Radio-frequency magnetic pressure in the skin layer of an inductive discharge

The oscillating field of an inductive discharge drives an electron current in a layer at the plasma surface, the skin layer. The magnetic field acts on this current with a force whose time average points into the plasma. Summed over the layer, the force is a pressure. For a dense, uniform plasma with a peak surface field H₀ this pressure is μ₀|H₀|²/4, whatever the electron collision frequency.

1. Premises and conventions

Premise 1, geometry. The plasma fills the half-space x > 0, and the source of the field lies in x < 0. The axes x, y, z are right-handed, and no quantity depends on y or z. The driven electric field points along y and the magnetic field along z. There is no static magnetic field. A positive force along x points into the plasma.

Premise 2, ions. The ions are singly charged, held fixed, and have a uniform density n. The electron density n_e equals n when the field is off.

Premise 3, electrons. The electrons form a cold, non-relativistic fluid of particles with mass m and charge −e, where e > 0. Collisions with a gas at rest exert on each electron a friction force equal to −mν times the fluid velocity. The momentum-transfer frequency ν ≥ 0 is a constant. With no thermal motion, the electrons at a point respond to the fields at that point, so the response is local.

Premise 4, drive. The source has a single angular frequency ω, which is lower than the electron plasma frequency ω_p = √[ne²/(ε₀m)]. The system is in a periodic state, and the fields vanish as x → ∞. The quantity H₀ is the complex peak amplitude of the total magnetic field strength at x = 0, including the field of the plasma currents. The flux density there has the amplitude B₀ = μ₀H₀.

Premise 5, weak field. All quantities are expanded in powers of H₀, and each is kept to its lowest non-vanishing order. Section 8 expresses this premise as an inequality.

Units are SI, and c² = 1/(μ₀ε₀). Real fields carry a coordinate subscript and their complex amplitudes carry none, so that E_y(x,t) = Re[E(x) exp(iωt)]. In the same way B belongs to B_z, u to the electron velocity u_y, and J to the current density J_y. An asterisk marks the complex conjugate, and ⟨…⟩ is the average over one period.

For two oscillating quantities with amplitudes a and b, writing each real part as half the sum of a number and its conjugate gives

Re[a exp(iωt)] Re[b exp(iωt)] = ½ Re(ab*) + ½ Re[ab exp(2iωt)].   (1)

The first term is the time average of the product. The second oscillates at 2ω and averages to zero.

2. Equations of motion and their ordering

The Lorentz force and the friction give two equations for the electron velocity:

m(∂u_y/∂t + u_x ∂u_y/∂x + νu_y) = −eE_y + e u_x B_z,   (2)

m(∂u_x/∂t + u_x ∂u_x/∂x + νu_x) = −eE_x − e u_y B_z.   (3)

Here E_x is the space-charge field that arises when the electrons move along x relative to the ions. In this geometry Faraday's law and the Ampère–Maxwell law read

∂E_y/∂x = −∂B_z/∂t,   (4)

−∂B_z/∂x = μ₀J_y + μ₀ε₀ ∂E_y/∂t,  with J_y = −e n_e u_y.   (5)

The source drives E_y, B_z and u_y at first order in H₀. Motion along x is driven by the product u_y B_z in (3), so u_x, E_x and n_e − n are of second order. The terms containing u_x in (2), and the part of J_y containing n_e − n, are therefore of third order. By Premise 5 they are dropped. The first-order fields can then be found first and inserted into the second-order force afterwards.

3. The field in the skin layer

At first order, (2) becomes m(iω + ν)u = −eE. The velocity and the current density are

u = −eE/[m(ν + iω)],  J = −enu = ε₀ω_p² E/(ν + iω).   (6)

For the amplitudes, (4) and (5) become

dE/dx = −iωB,  −dB/dx = μ₀J + iωE/c².   (7)

Differentiate the first of these, substitute the second, and insert J from (6). The result is

d²E/dx² = κ²E,  κ² = −(ω²/c²) ε_p,  ε_p = 1 − ω_p²/[ω(ω − iν)],   (8)

where ε_p is the relative permittivity of the plasma. Write κ = α + iβ with α and β real, and introduce the abbreviations

Γ = √(ω² + ν²),  A = ω_p²/(c²Γ²).

Since 1/(ω − iν) = (ω + iν)/Γ², the real and imaginary parts of κ² are

α² − β² = Aω² − ω²/c²,   (9)

2αβ = Aων.   (10)

For ν > 0 the imaginary part of κ² is positive. For ν = 0, κ² equals (ω_p² − ω²)/c², which is positive by Premise 4. In both cases one square root has α > 0, and (10) gives it β ≥ 0. The other root describes a field that grows with x, which Premise 4 excludes. The solution is

E(x) = E₀ exp[−(α + iβ)x],   (11)

with E₀ the amplitude at the surface. The amplitude decays over the skin depth 1/α, and the phase travels into the plasma with the wavenumber β.

The modulus of (8) gives α² + β² = |κ|² = ω²|ε_p|/c². Adding this to (9) fixes α, and (10) then fixes β:

α = √[(|κ|² + Aω² − ω²/c²)/2],  β = Aων/(2α).   (12)

The magnetic amplitude follows from (11) and the first equation of (7):

B = κE/(iω) = (β − iα)E/ω.   (13)

At the surface this relates the electric amplitude to the given magnetic one:

|E₀| = ω|B₀|/|κ| = c|B₀|/√|ε_p|.   (14)

4. The mean force per electron

The first-order motion is along y, and the fields do not vary in that direction. Each electron therefore feels a sinusoidal electric force −eE_y, whose average is zero. The magnetic force −e u_y B_z along x is a product of two oscillating factors, and by (1) its average is

F = −e⟨u_y B_z⟩ = −(e/2) Re(uB*).

Insert u from (6) and B* = (β + iα)E*/ω from (13):

F = [e²|E|²/(2mω)] Re[(β + iα)/(ν + iω)].

Multiplying numerator and denominator by ν − iω gives

(β + iα)/(ν + iω) = [(βν + αω) + i(αν − βω)]/Γ².

The real part of this expression yields the mean force per electron,

F(x) = e²|E(x)|² (α + νβ/ω)/[2m(ω² + ν²)],   (15)

where |E(x)|² = |E₀|² exp(−2αx). Because α > 0 and νβ ≥ 0, the force points into the plasma at every depth. It decays over the length 1/(2α), which is half the skin depth.

5. The two parts of the force

From (6), |u|² = e²|E|²/(m²Γ²). The mean kinetic energy of the oscillation is then

U = ½ m⟨u_y²⟩ = e²|E|²/(4mΓ²).

The mean power that an electron takes from the field and loses through friction is

q = mν⟨u_y²⟩ = νe²|E|²/(2mΓ²).

Since U is proportional to exp(−2αx), its gradient is dU/dx = −2αU. Comparison with (15) shows that

F = −dU/dx + (β/ω)q.   (16)

The first term is the gradient part, which pushes electrons towards smaller oscillation energy. The second is the absorption part: with each unit of energy absorbed, an electron receives the momentum β/ω along x. The absorption part vanishes for ν = 0. The ratio of the second part to the first is νβ/(ωα), the same at every depth.

6. The pressure

The force per unit volume is nF. Its integral over depth is the force per unit surface area, which defines the pressure P. The density is uniform and the integral of exp(−2αx) from 0 to ∞ is 1/(2α), so

P = ∫₀^∞ nF dx = [ne²|E₀|²/(4mΓ²)] [1 + νβ/(ωα)].

With ne²/m = ε₀ω_p² and ε₀c² = 1/μ₀, this becomes

P = [|E₀|²/(4μ₀)] [A + Aνβ/(ωα)].   (17)

Both terms in the last bracket can be expressed through α and β. Equation (9) gives A = (α² − β²)/ω² + 1/c². Equation (10) gives Aν = 2αβ/ω, so the second term equals 2β²/ω². Their sum is

A + Aνβ/(ωα) = (α² + β²)/ω² + 1/c² = |κ|²/ω² + 1/c².

Insert this into (17) and use |κ||E₀|/ω = μ₀|H₀| from (14):

P = μ₀|H₀|²/4 + ε₀|E₀|²/4 = (μ₀|H₀|²/4)(1 + 1/|ε_p|).   (18)

The second form uses the second expression for |E₀| in (14). At fixed H₀, the density and the collision frequency enter the pressure through the term 1/|ε_p| alone.

To bound this term, define

Λ = ω_p²/(ωΓ).

By (8), Λ is the modulus of 1 − ε_p, and the triangle inequality gives |ε_p| ≥ Λ − 1. For Λ > 1 it follows that

0 < P/(μ₀|H₀|²/4) − 1 ≤ 1/(Λ − 1).   (19)

Call the plasma dense when Λ ≫ 1. The conditions ω_p ≫ ω and ω_p ≫ ν are sufficient for this, because they make both ω_p/ω and ω_p/Γ large. In a dense plasma, with a relative error bounded by (19),

P = μ₀|H₀|²/4.   (20)

This is the radio-frequency magnetic pressure. It contains neither ν nor n nor ω. In terms of the root-mean-square surface field H_rms = |H₀|/√2 it reads μ₀H_rms²/2.

Collisions still decide how the pressure is distributed in depth and how it is shared between the two parts of the force. Define an angle θ between 0 and π/2 by cos θ = ω/Γ and sin θ = ν/Γ. For Λ ≫ 1 the 1 in ε_p can be dropped, and (8) becomes κ² = (ω_p²/c²) cos θ exp(iθ). Its root is

α = (ω_p/c) √(cos θ) cos(θ/2),  β = α tan(θ/2).   (21)

With ν/ω = tan θ, the subtraction formula for the cosine gives

1 + νβ/(ωα) = 1 + tan θ tan(θ/2) = cos(θ − θ/2)/[cos θ cos(θ/2)] = 1/cos θ.

The gradient part therefore supplies the fraction cos θ = ω/Γ of the pressure, and the absorption part supplies the remaining fraction 1 − ω/Γ.

Since nF decays as exp(−2αx) and integrates to P, its profile is

nF(x) = 2αP exp(−2αx).   (22)

Raising ν at fixed n, ω and H₀ increases θ and, by (21), lowers α. The force at the surface falls in proportion to α while the layer thickens in proportion to 1/α, so the integral keeps the value (20).

7. The same pressure from the momentum balance of the field

The first form of (18) can be derived without the electron equation of motion. The magnetic force per unit volume along x is J_y B_z. Solving (5) for J_y and multiplying by B_z gives

J_y B_z = −∂/∂x [B_z²/(2μ₀)] − ε₀B_z ∂E_y/∂t.

By the product rule and (4),

B_z ∂E_y/∂t = ∂(E_y B_z)/∂t − E_y ∂B_z/∂t = ∂(E_y B_z)/∂t + E_y ∂E_y/∂x.

Combining the two equations gives

J_y B_z = −∂/∂x [B_z²/(2μ₀) + ε₀E_y²/2] − ∂(ε₀E_y B_z)/∂t.   (23)

In a periodic state the time derivative averages to zero. By (1), ⟨B_z²⟩ = |B|²/2 and ⟨E_y²⟩ = |E|²/2, so that

⟨J_y B_z⟩ = −d/dx [|B|²/(4μ₀) + ε₀|E|²/4].

The fields vanish at infinity, so the integral over x equals the bracket evaluated at the surface. This is μ₀|H₀|²/4 + ε₀|E₀|²/4, as in (18). The relation between current and field was not used in this argument: the total force is fixed by the surface amplitudes, and the electron response decides at what depth it acts. The factor 1/4 in (20) is the product of the 1/2 in the magnetic stress B_z²/(2μ₀) and the 1/2 from the time average.

8. Transfer of the force to the ions, and the weak-field condition

Let ξ(x,t) be the displacement of the electrons along x. To second order in H₀, u_x = ∂ξ/∂t, and conservation of electrons gives n_e − n = −n ∂ξ/∂x. Gauss's law then reads ε₀ ∂E_x/∂x = en ∂ξ/∂x. Both E_x and ξ vanish at infinity, so E_x = enξ/ε₀. Inserting this into (3), and splitting the magnetic force by (1), gives

∂²ξ/∂t² + ν ∂ξ/∂t + ω_p²ξ = F/m + Re[F₂ exp(2iωt)]/m,

where F₂ = −euB/2. The periodic solution is ξ = ξ₀ + Re[ξ₂ exp(2iωt)], with

ξ₀ = F/(mω_p²),  ξ₂ = F₂/(mD),  D = ω_p² − 4ω² + 2iων.   (24)

The mean velocity along x is zero, so friction passes no mean force along x to the gas. The mean space-charge field is

⟨E_x⟩ = enξ₀/ε₀ = F/e.   (25)

This field pulls each electron back with the force −F and pushes each ion into the plasma with the force +F. The pressure P is thus transmitted to the ions electrostatically.

The solution (24) also gives the size of the terms dropped under Premise 5. Define the electron cyclotron frequency in the peak surface field, Ω = e|B₀|/m. From (6) and (14), at every depth,

|F| ≤ |F₂| ≤ e²|E₀||B₀|/(2mΓ) = mΩ²ω/(2Γ|κ|).

With (24) this gives

2|κ|(|ξ₀| + |ξ₂|) ≤ η,  where η = (Ω²ω/Γ)(1/ω_p² + 1/|D|).   (26)

The number η bounds each of the dropped terms, as follows.

Density. The displacement ξ₀ varies as exp(−2αx) and ξ₂ as exp(−2κx). Hence |n_e − n|/n ≤ 2α|ξ₀| + 2|κ||ξ₂| ≤ η. The edge of the electron fluid moves by at most η/2 times the skin depth.

Motion along y. The terms dropped from (2) combine to u_x(m ∂u_y/∂x − eB_z). By (6) and (13) the bracket has the amplitude −eBν/(ν + iω), whose modulus is at most e|B|. The velocity u_x has an amplitude of modulus 2ω|ξ₂|. The product is therefore at most 2ω|ξ₂|e|B| = 2|κ||ξ₂|e|E|, which is at most η times the amplitude of the electric force that was kept.

Motion along x. The term u_x ∂u_x/∂x in (3) is at most 8ω²|κ||ξ₂|², while ∂u_x/∂t has an amplitude of modulus 4ω²|ξ₂|. Their ratio is at most 2|κ||ξ₂| ≤ η.

Premise 5 thus takes the form η ≪ 1. The force (15) and the pressure (18) hold under Premises 1 to 4 with η ≪ 1. The collision-independent form (20) requires Λ ≫ 1 in addition.

9. Numerical illustration: nitrogen at 50 Pa and 4 MHz

Take a nitrogen discharge at a gas pressure p_g = 50 Pa, driven at 4 MHz, with a peak surface field |H₀| = 800 A/m. Then ω = 2.51 × 10⁷ s⁻¹ and |B₀| = 1.01 mT.

The plasma is described by a model with three assumed parameters: a gas temperature T_g = 600 K, an electron momentum-transfer rate coefficient K = 1.0 × 10⁻¹³ m³/s, and an electron density n = 1.0 × 10¹⁸ m⁻³. Results that depend on these values belong to the model and are not properties of nitrogen.

The ideal gas law, with Boltzmann's constant k_B, gives the gas density n_g = p_g/(k_B T_g) = 6.04 × 10²¹ m⁻³. The collision frequency is ν = Kn_g = 6.04 × 10⁸ s⁻¹, so ν/ω = 24.0. The plasma frequency is ω_p = 5.64 × 10¹⁰ s⁻¹, and the cyclotron frequency is Ω = 1.77 × 10⁸ s⁻¹. These values give Λ = 2.10 × 10⁵ and η = 8.2 × 10⁻⁷, so the dense-plasma and weak-field conditions are both met.

Equations (12) and (14) give the field in the layer:

α = 27.7 m⁻¹
β = 26.6 m⁻¹
skin depth 1/α = 36.1 mm
surface amplitude |E₀| = 658 V/m

By (15), the mean force on an electron at the surface is F(0) = 1.11 × 10⁻¹⁷ N. By (25), it is balanced by a mean space-charge field of 69.5 V/m. The gradient part supplies 4.2 % of the force and the absorption part 95.8 %.

Summing the force over the layer gives

P = nF(0)/(2α) = 0.2011 Pa.

Equation (20), which uses none of the assumed parameters, gives

μ₀|H₀|²/4 = 0.2011 Pa.

By (18), the first value exceeds the second by the fraction 1/|ε_p| = 4.8 × 10⁻⁶.

Setting ν = 0 in the same model, at the same n, ω and H₀, isolates the effect of collisions. Both conditions remain satisfied, with Λ = 5.04 × 10⁶ and η = 2.0 × 10⁻⁵. The skin depth shrinks to 5.31 mm, and the force at the surface rises to 7.57 × 10⁻¹⁷ N, all of it from the gradient part. The surface force is larger by a factor of 6.79 and the layer is thinner by a factor of 6.79, so the pressure is again 0.2011 Pa.

The total pressure stays at μ₀|H₀|²/4 = 0.201 Pa while the absorption part takes over from the gradient part as collisions become more frequent. The curves show P and its two parts from (17) against the gas pressure p_g, to which ν is proportional, at 4 MHz and |H₀| = 800 A/m, with n, T_g and K held at their assumed values. The two parts are equal where ω/Γ = 1/2, that is at ν = √3 ω, which in this model corresponds to p_g = 3.6 Pa.

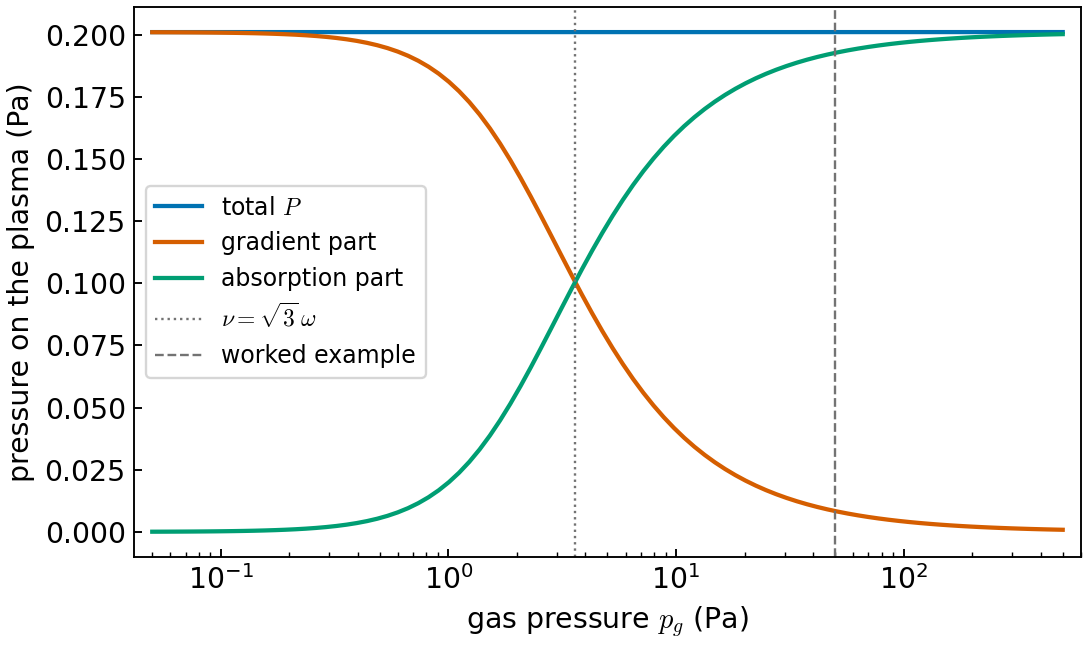

